## Appendix A. Lorenz number of a nondegenerate p-type semiconductor

### A.1 Conventions and premises

The Lorenz number is $L=\kappa_e/(\sigma T)$. Here $\sigma$ is the electrical conductivity, $T$ the temperature, and $\kappa_e$ the part of the thermal conductivity carried by the charge carriers at zero electric current. The carriers are holes of charge $+e$, with $e>0$. Their energy $E$ is counted from the band edge into the valence band, so that $E\ge 0$, and their chemical potential $\mu$ is counted from the same edge in the same direction.

The model rests on five premises:

1. One isotropic parabolic band holds all carriers: $E=\hbar^2k^2/2m=mv^2/2$, with density of states $g(E)\propto E^{1/2}$.
2. The equilibrium occupation is the Boltzmann factor $f_0=e^{(\mu-E)/k_BT}$.
3. Scattering is elastic and is described by a relaxation time $\tau(E)\propto E^{r}$.
4. Conduction electrons are left out, so $\kappa_e$ contains no electron–hole pair contribution.
5. Phonons stay in equilibrium at the local temperature, so phonon drag is left out.

Two exponents occur below. The exponent $r$ belongs to the relaxation time. The exponent $s$ belongs to the mean free path $\ell=v\tau\propto E^{s}$.

### A.2 Transport coefficients as energy averages

Let the electric field $\mathcal E$ and all gradients point along $x$. The steady Boltzmann equation, linear in the driving forces, gives

$$
f-f_0=\frac{\tau v_x f_0}{k_BT}\left[eF-\frac{E-\mu}{T}\frac{dT}{dx}\right],\qquad F=\mathcal E-\frac1e\frac{d\mu}{dx}. \tag{A1}
$$

A hole carries the charge $e$ and the heat $E-\mu$. The average of $v_x^2$ over directions is $v^2/3$. With

$$
K_n=\int_0^\infty g\,\tau\,\frac{v^2}{3}\,(E-\mu)^n\,\frac{f_0}{k_BT}\,dE, \tag{A2}
$$

the electric current density $j$ and the heat current density $q$ are

$$
j=e^2K_0F-\frac{e}{T}K_1\frac{dT}{dx},\qquad
q=eK_1F-\frac{1}{T}K_2\frac{dT}{dx}. \tag{A3}
$$

At uniform temperature the first relation gives $\sigma=e^2K_0$. At $j=0$ it gives $eF=(K_1/K_0T)\,dT/dx$. Inserting this into $q=-\kappa_e\,dT/dx$ yields

$$
\kappa_e=\frac1T\left(K_2-\frac{K_1^2}{K_0}\right). \tag{A4}
$$

Now set $\xi=E/k_BT$ and $\eta=\mu/k_BT$. Because $g v^2\propto \xi^{3/2}$, every ratio of the $K_n$ is an average with the weight

$$
w(\xi)=\tau(\xi)\,\xi^{3/2}e^{-\xi}. \tag{A5}
$$

Thus $K_1/K_0=k_BT(\langle\xi\rangle-\eta)$ and $K_2/K_0=(k_BT)^2\langle(\xi-\eta)^2\rangle$. In (A4) the chemical potential cancels, and a variance remains:

$$
L=\left(\frac{k_B}{e}\right)^2\left(\langle\xi^2\rangle-\langle\xi\rangle^2\right). \tag{A6}
$$

The Seebeck coefficient $S$, defined by $F=S\,dT/dx$ at $j=0$, follows from the same averages:

$$
S=\frac{k_B}{e}\left(\langle\xi\rangle-\eta\right). \tag{A7}
$$

### A.3 An attempt that is wrong

**The following four lines lead to a wrong Lorenz number.** They start from relations (A5) and (A6), which are sound, and from a true statement about acoustic phonons, which is derived in A.6.

> **W1.** For acoustic-phonon scattering the mean free path does not depend on energy.
>
> **W2.** The energy exponent of the scattering law is therefore zero, so $r=0$ and $\tau$ is constant.
>
> **W3.** The weight is $w=\xi^{3/2}e^{-\xi}$. Its averages are $\langle\xi\rangle=5/2$ and $\langle\xi^2\rangle=35/4$.
>
> **W4.** The variance is $35/4-25/4=5/2$, hence $L=\tfrac52(k_B/e)^2$. **(Wrong result.)**

The integrals in W3 and the subtraction in W4 are correct for the weight stated there. The error lies before them.

### A.4 The symptom

The mean energy carried by a diffusing hole can be found from W1 without any relaxation time. Take a uniform temperature, no electric field, and a gradient of hole density.

Through a plane, holes of energy $E$ cross from one side at the rate

$$
\Phi(E)=\tfrac14\,g\,v\,f_0 \tag{A8}
$$

per unit area and energy. The factor $\tfrac14$ is the average of $\cos\theta$ over all directions, with the backward hemisphere counted as zero. The diffusion current of holes at the same energy follows from (A1):

$$
J(E)=-g\,\frac{v\ell}{3}\,\frac{df_0}{dx}=-\frac{4\ell}{3}\,\frac{d\Phi}{dx}. \tag{A9}
$$

At uniform temperature $d\Phi/dx=(\Phi/k_BT)\,d\mu/dx$. If $\ell$ is the same for all energies, $J(E)$ is therefore proportional to $\Phi(E)$. The diffusing holes then have the same mean energy as the holes that cross a plane from one side.

That mean energy splits into three parts. The velocity component normal to the plane has the weight $v_xe^{-mv_x^2/2k_BT}$ with $v_x>0$, which gives a mean energy $k_BT$. Each of the two transverse components has a Gaussian weight, which gives $k_BT/2$. The sum is

$$
\langle E\rangle=k_BT+\tfrac12k_BT+\tfrac12k_BT=2k_BT. \tag{A10}
$$

Line W3 assigns the value $\tfrac52k_BT$ to the same quantity. The attempt thus contradicts its own first line.

### A.5 The faulty line

The faulty line is W2. It reads the exponent of the mean free path as the exponent of the relaxation time. Since $\ell=v\tau$ and $v\propto E^{1/2}$, the two are related by

$$
s=r+\tfrac12. \tag{A11}
$$

An energy-independent mean free path has $s=0$ and hence $r=-\tfrac12$. A fast hole covers the fixed distance $\ell$ in a shorter time, so its relaxation time is shorter.

The constant $\tau$ of W2 would instead give $\ell\propto E^{1/2}$. A hole of energy $4k_BT$ would then have twice the mean free path of a hole of energy $k_BT$, against W1. This surplus weight at high energy raises the mean in W3.

### A.6 The mended derivation

**Step 1: the exponent for acoustic phonons.** Let holes couple to longitudinal acoustic phonons of frequency $\omega_q=cq$ through a deformation potential $\Xi$. The crystal has mass density $\rho$ and volume $V$. The squared matrix element, without the phonon occupation factor, is

$$
|M_q|^2=\frac{\Xi^2\hbar q}{2\rho Vc}. \tag{A12}
$$

Absorption carries the factor $N_q$ and emission the factor $N_q+1$, where $N_q$ is the Bose occupation. Under the premise $\hbar\omega_q\ll k_BT$, both factors become $k_BT/\hbar cq$ to leading order. The phonon energy is also dropped from energy conservation, in line with premise 3. The two processes together give the transition rate

$$
W(\mathbf k\to\mathbf k')=\frac{2\pi}{\hbar}\,\frac{\Xi^2k_BT}{\rho Vc^2}\,\delta(E'-E). \tag{A13}
$$

The wave number $q$ has cancelled, so the rate does not depend on the scattering angle $\theta$. In the relaxation rate $\sum_{\mathbf k'}W(1-\cos\theta)$ the cosine term sums to zero. The remaining sum counts final states of unchanged spin, whose density per volume and energy is

$$
D_1(E)=\frac{m^{3/2}E^{1/2}}{\sqrt2\,\pi^2\hbar^3}. \tag{A14}
$$

This gives

$$
\frac1\tau=\frac{2\pi}{\hbar}\,\frac{\Xi^2k_BT}{\rho c^2}\,D_1(E)\propto E^{1/2},\qquad
\ell=v\tau=\frac{\pi\hbar^4\rho c^2}{m^2\Xi^2k_BT}. \tag{A15}
$$

The mean free path is independent of energy, as W1 states. The relaxation time has $r=-\tfrac12$, which replaces W2.

**Step 2: the averages for a general exponent.** With $\tau\propto\xi^r$ the weight (A5) becomes

$$
w(\xi)=\xi^{r+3/2}e^{-\xi}. \tag{A16}
$$

Let $I(b)=\int_0^\infty\xi^be^{-\xi}\,d\xi$, which converges for $b>-1$. Integration by parts gives $I(b+1)=(b+1)\,I(b)$. For $b=r+\tfrac32$, and thus for $r>-\tfrac52$, one application gives the mean and two give the mean square:

$$
\langle\xi\rangle=r+\tfrac52,\qquad
\langle\xi^2\rangle=\left(r+\tfrac72\right)\left(r+\tfrac52\right). \tag{A17}
$$

The variance is

$$
\langle\xi^2\rangle-\langle\xi\rangle^2=\left(r+\tfrac52\right)\left(r+\tfrac72-r-\tfrac52\right)=r+\tfrac52. \tag{A18}
$$

**Step 3: the Lorenz number.** Inserting (A18) into (A6) gives

$$
\boxed{L=\frac{\kappa_e}{\sigma T}=\left(r+\frac52\right)\left(\frac{k_B}{e}\right)^2=(s+2)\left(\frac{k_B}{e}\right)^2} \tag{A19}
$$

The second form uses (A11). For acoustic-phonon scattering, $r=-\tfrac12$ and $s=0$ both lead to

$$
L_{\rm ac}=2\left(\frac{k_B}{e}\right)^2. \tag{A20}
$$

The mean energy is now $\langle E\rangle=2k_BT$, in agreement with (A10). The symptom has gone.

The two weights cross at $\xi$ = 1.77, and above this energy the weight with the slip is the larger one. Plotted is (A16) for $r=-\tfrac12$ and for $r=0$, each normalized to unit area, with vertical lines at the means 2 and $5/2$. The surplus at high energy accompanies the larger mean and the larger variance that the slip produces.

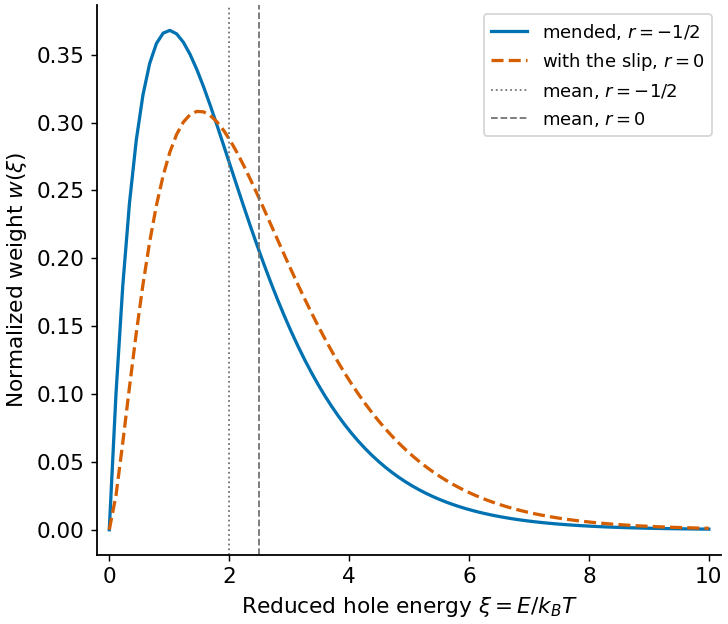

### A.7 Size of the error in lightly doped p-type germanium

Consider germanium at 300 K with a hole density $p$ of 10¹⁶ cm⁻³. The holes are represented by the single-band model with an assumed effective mass of 0.3 electron masses and an assumed mobility $\mu_h$ of 2000 cm²/(V s). Acoustic phonons are taken as the sole scatterers. The electrical results below are those of this model.

**Boltzmann premise.** Integrating $g f_0$ over energy, with two spin states, gives

$$
p=N_v e^{\eta},\qquad N_v=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}. \tag{A21}
$$

The model has $N_v$ = 4.12 × 10¹⁸ cm⁻³ and $\eta$ = −6.02. To test premise 2, replace $f_0/k_BT$ in (A2) by $-\partial f_{\rm FD}/\partial E$, where $f_{\rm FD}$ is the Fermi–Dirac occupation, and keep $\tau\propto E^{-1/2}$. The Lorenz number then changes by a fraction of 3.0 × 10⁻⁴.

**Hole contribution.** The conductivity $\sigma=ep\mu_h$ is 320 S/m. It is fixed by the density and the mobility, so the slip leaves it unchanged. The slip enters through $L$ and, at the same $\eta$, through $\langle\xi\rangle$ in the Seebeck coefficient (A7).

| Quantity | Mended, $r=-\tfrac12$ | With the slip, $r=0$ |
|---|---|---|
| $L$ in V²/K² | 1.49 × 10⁻⁸ | 1.86 × 10⁻⁸ |
| $\kappa_e$ in W/(m K) | 0.00143 | 0.00178 |
| $S$ in mV/K | 0.691 | 0.734 |

The slip makes $L$ and $\kappa_e$ too large by the factor $5/4$, an error of 25 %. This factor contains neither the hole density nor the mobility nor the effective mass.

The absolute error in the hole contribution is

$$
\Delta\kappa_e=\frac12\left(\frac{k_B}{e}\right)^2\sigma T, \tag{A22}
$$

which amounts to 3.57 × 10⁻⁴ W/(m K).

**Share of the total thermal conductivity.** The compiled thermal conductivity of germanium is 58 W/(m K) (Ioffe Institute). The compilation states no temperature, and the value is used here as the total at 300 K. The error (A22) is a fraction of 6.2 × 10⁻⁶ of it. A lattice contribution obtained by subtracting $L\sigma T$ from the total comes out too small by the same amount $\Delta\kappa_e$.

At fixed mobility the error grows in proportion to $p$. It would reach one hundredth of the compiled conductivity at

$$
p_1=\frac{\kappa_{\rm Ge}/100}{\tfrac12(k_B/e)^2\,e\mu_hT}, \tag{A23}
$$

which is 1.62 × 10¹⁹ cm⁻³. This density exceeds $N_v$, where (A21) would require $\eta>0$ and the Boltzmann premise no longer holds. Within the nondegenerate model at this mobility, the slip therefore stays below one hundredth of the total thermal conductivity, although it changes the hole contribution by a quarter.

**Seebeck coefficient.** The slip raises $\langle\xi\rangle$ from 2 to $5/2$. By (A7) it adds $k_B/2e$, or 0.0431 mV/K, to $S$. In the present model this is 6.23 % of the mended value.

### A.8 The same slip for other power laws

Suppose that a scattering law is known through the exponent $s$ of its mean free path, and that $s$ is inserted in place of $r$ in (A19). The result is $(s+\tfrac52)(k_B/e)^2=(r+3)(k_B/e)^2$. The excess over the correct value is $\tfrac12(k_B/e)^2$ for every $r>-\tfrac52$, and the relative error is

$$
\frac{L_{\rm slip}-L}{L}=\frac{1}{2r+5}. \tag{A24}
$$

| $r$ | $s$ | $L/(k_B/e)^2$ | $L_{\rm slip}/(k_B/e)^2$ | Relative error |
|---|---|---|---|---|
| $-1/2$ | 0 | 2 | $5/2$ | $1/4$ |
| 0 | $1/2$ | $5/2$ | 3 | $1/5$ |
| $1/2$ | 1 | 3 | $7/2$ | $1/6$ |

The reverse slip inserts $r$ in place of $s$ in the second form of (A19). It gives $(r+2)(k_B/e)^2$, which is too small by $\tfrac12(k_B/e)^2$. For acoustic-phonon scattering this reverse slip would yield $\tfrac32(k_B/e)^2$. The pairs $(r,\tfrac52)$ and $(s,2)$ belong together: each exponent is added to the constant that goes with it.